\section*{Local sensitivity of thermal resistance to conductivity}

\subsection*{General statement}

Assume steady Fourier conduction without volume sources, $\nabla\cdot(k\nabla T)=0$, with a scalar conductivity $k(\mathbf{x})>0$ that is independent of temperature. Temperature and normal heat flux are continuous where materials meet. A power $P$ enters through an isothermal surface at $T_h$ and leaves through another at $T_c$; all other boundaries are insulated. The resistance is $R=(T_h-T_c)/P$.

For any continuous field $u$ with constant values $u_h$ and $u_c$ on these two surfaces, the divergence theorem gives
\begin{equation}
\int k\,\nabla T\cdot\nabla u\,dV=P\,(u_h-u_c).
\label{eq:weak}
\end{equation}
Change the conductivity to $k'=k+\delta k>0$ at fixed $P$, and mark the new solution with primes. Apply Eq.~\eqref{eq:weak} to the old problem with $u=T'$ and to the new one with $u=T$. The right sides are $P^2R'$ and $P^2R$, so
\begin{equation}
\Delta R\equiv R'-R=-\frac{1}{P^2}\int\delta k\,\nabla T\cdot\nabla T'\,dV .
\label{eq:finite}
\end{equation}
With $u=w\equiv T'-T$, both problems have the same right side in Eq.~\eqref{eq:weak}. Subtracting them gives
\begin{equation}
Q\equiv\int k'|\nabla w|^2\,dV=-\int\delta k\,\nabla T\cdot\nabla w\,dV .
\label{eq:Q}
\end{equation}
Putting $T'=T+w$ into Eq.~\eqref{eq:finite} then yields
\begin{equation}
\Delta R=\delta R+\frac{Q}{P^2},\qquad
\delta R=-\frac{1}{P^2}\int\delta k\,|\nabla T|^2\,dV .
\label{eq:main}
\end{equation}
The Cauchy--Schwarz inequality applied to Eq.~\eqref{eq:Q} gives $0\le Q\le\int(\delta k^2/k')|\nabla T|^2\,dV$. Thus $Q$ is of second order in $\delta k$, and the first-order change $\delta R$ is fixed by the unperturbed field. The same inequality brackets a change of any size:
\begin{equation}
\delta R\le\Delta R\le U,\qquad
U=-\frac{1}{P^2}\int\frac{k}{k'}\,\delta k\,|\nabla T|^2\,dV .
\label{eq:bounds}
\end{equation}
If $\delta k\ge0$ everywhere, then $U\le0$: raising the conductivity anywhere never raises $R$. If $\delta k\le0$ everywhere, then $\delta R\ge0$ and $R$ cannot fall.

\subsection*{Three-block model}

Three conductances are the fewest that combine a series connection with a parallel bypass. Take a silicon column of cross-section $A$, hot on top and cold at the bottom. In its top layer, of thickness $t$, a heavily doped block of conductivity $k_d$ occupies a fraction $f$ of the area. The rest of this layer and the base of length $L$ beneath it have conductivity $k_0>k_d$.

The model joins layer and base through an isothermal sheet of zero thickness and floating temperature $T_m$. The sheet absorbs no net heat, so it adds no term to Eq.~\eqref{eq:weak} when $u$ is constant on it, as $T$, $T'$ and $w$ are.

A temperature linear in depth solves the conduction equation in each block. The two upper blocks share one profile and exchange no heat sideways. The doped, undoped and base blocks therefore have the conductances
\begin{equation}
g_d=\frac{fk_dA}{t},\qquad g_u=\frac{(1-f)k_0A}{t},\qquad g_b=\frac{k_0A}{L}.
\end{equation}
Heat balance requires $P=(g_d+g_u)(T_h-T_m)=g_b(T_m-T_c)$. With $\bar k=fk_d+(1-f)k_0$, the solution is
\begin{equation}
R=\frac{t}{\bar kA}+\frac{L}{k_0A},\qquad
|\nabla T|_{\mathrm{layer}}=\frac{P}{\bar kA},\qquad
|\nabla T|_{\mathrm{base}}=\frac{P}{k_0A}.
\label{eq:model}
\end{equation}

\subsection*{Comparison with the general statement}

Let $k_d$ change by $\delta k$. Differentiating $R$ in Eq.~\eqref{eq:model} gives
\begin{equation}
\frac{\partial R}{\partial k_d}\,\delta k=-\frac{ft\,\delta k}{A\bar k^2}
=-\frac{1}{P^2}\,\delta k\left(\frac{P}{\bar kA}\right)^2 fAt .
\label{eq:first}
\end{equation}
The last form is $\delta R$ of Eq.~\eqref{eq:main}, since $fAt$ is the doped volume. Changing the base conductivity instead gives $-L\,\delta k/(Ak_0^2)$, which is the same integral over the volume $AL$. Per unit volume, the doped block is more sensitive than the base by the factor $(k_0/\bar k)^2$, the ratio of the squared gradients.

For a finite change of $k_d$, put $x=f\,\delta k/\bar k$, so that $\bar k'=\bar k(1+x)$. Equations~\eqref{eq:model} and \eqref{eq:bounds} give
\begin{equation}
\Delta R=\frac{\delta R}{1+x},\qquad U=\frac{k_d}{k_d+\delta k}\,\delta R .
\label{eq:closed}
\end{equation}
The gradient in the layer is divided by $1+x$, while that in the base is unchanged. The field thus shifts at first order in $x$, but replacing $\nabla T'$ by $\nabla T$ in Eq.~\eqref{eq:finite} omits only a term of second order:
\begin{equation}
\frac{Q}{P^2}=\frac{t}{\bar kA}\,\frac{x^2}{1+x}=\Delta R-\delta R ,
\end{equation}
in agreement with Eq.~\eqref{eq:main}. The distance to the upper bound is
\begin{equation}
U-\Delta R=\frac{f(1-f)\,t\,k_0\,\delta k^2}{A\,\bar k^2\,\bar k'\,(k_d+\delta k)}\ge0 .
\end{equation}
It vanishes at $f=1$, where the heat has no bypass.

\subsection*{Numbers}

For silicon take the compiled value $k_0=130$ W/(m K) (Ioffe Institute). The assumed model parameters are $k_d=50$ W/(m K), $f=0.6$, $t=2$ $\mu$m, $L=8$ $\mu$m and a square cross-section of side 10 $\mu$m.

The model then has $\bar k=82$ W/(m K) and $R=859$ K/W. At $P=10$ mW the gradients are 1.22 K/$\mu$m in the layer and 0.769 K/$\mu$m in the base, so the sensitivities per unit volume differ by a factor of 2.51. The table evaluates Eqs.~\eqref{eq:first} and \eqref{eq:closed} for four changes of $k_d$.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\delta k$ (W/(m K)) & $\delta R$ (K/W) & $\Delta R$ (K/W) & $U$ (K/W)\\
\hline
$-25$ & $44.62$ & $54.61$ & $89.23$\\
$-1$ & $1.78$ & $1.80$ & $1.82$\\
$1$ & $-1.78$ & $-1.77$ & $-1.75$\\
$80$ & $-142.77$ & $-90.06$ & $-54.91$\\
\hline
\end{tabular}
\end{center}

In every row $\Delta R$ lies between $\delta R$ and $U$, and its sign is opposite to that of $\delta k$. By Eq.~\eqref{eq:closed}, the relative error $(\delta R-\Delta R)/\Delta R$ of the first-order result equals $x$, with magnitude 0.73\% in the two middle rows. The last row restores the doped block to $k_0$. It shows that the doped region adds 90.1 K/W to the model's resistance, an amount that the first-order result overestimates by 59\%.

The exact change $\Delta R$ touches both bounds at $\delta k=0$ and bends upward from the straight line $\delta R$ on either side, staying below $U$, so the first-order result underestimates a rise in resistance and overestimates a fall. The figure shows the three quantities against the change $\delta k$ of the doped block, starting from $k_d=50$ W/(m K), with $k_0=130$ W/(m K), $f=0.6$ and the dimensions held fixed. The vertical line at $\delta k=80$ W/(m K) marks where the block is restored to $k_0$.

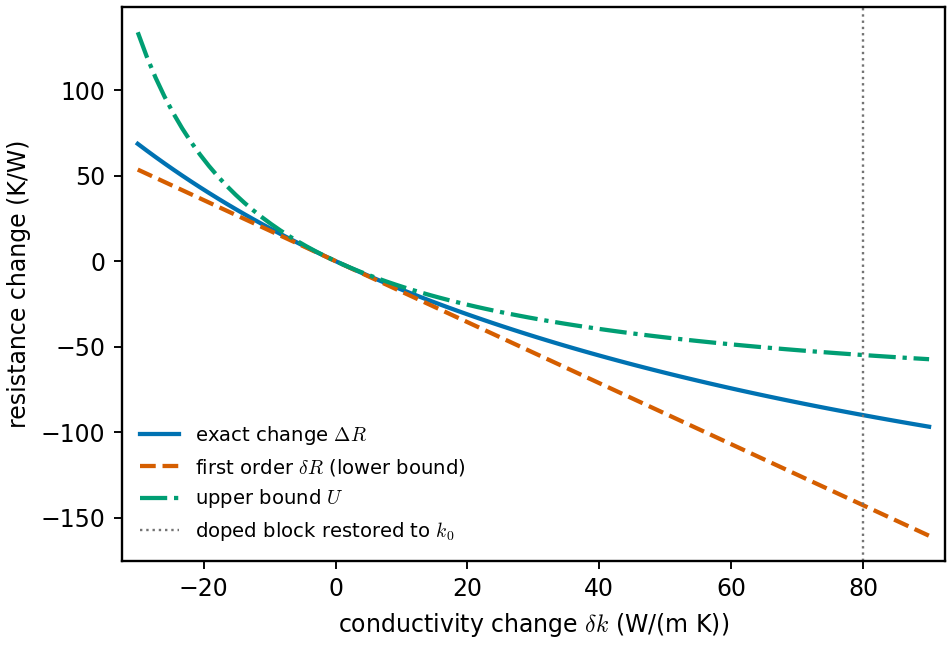

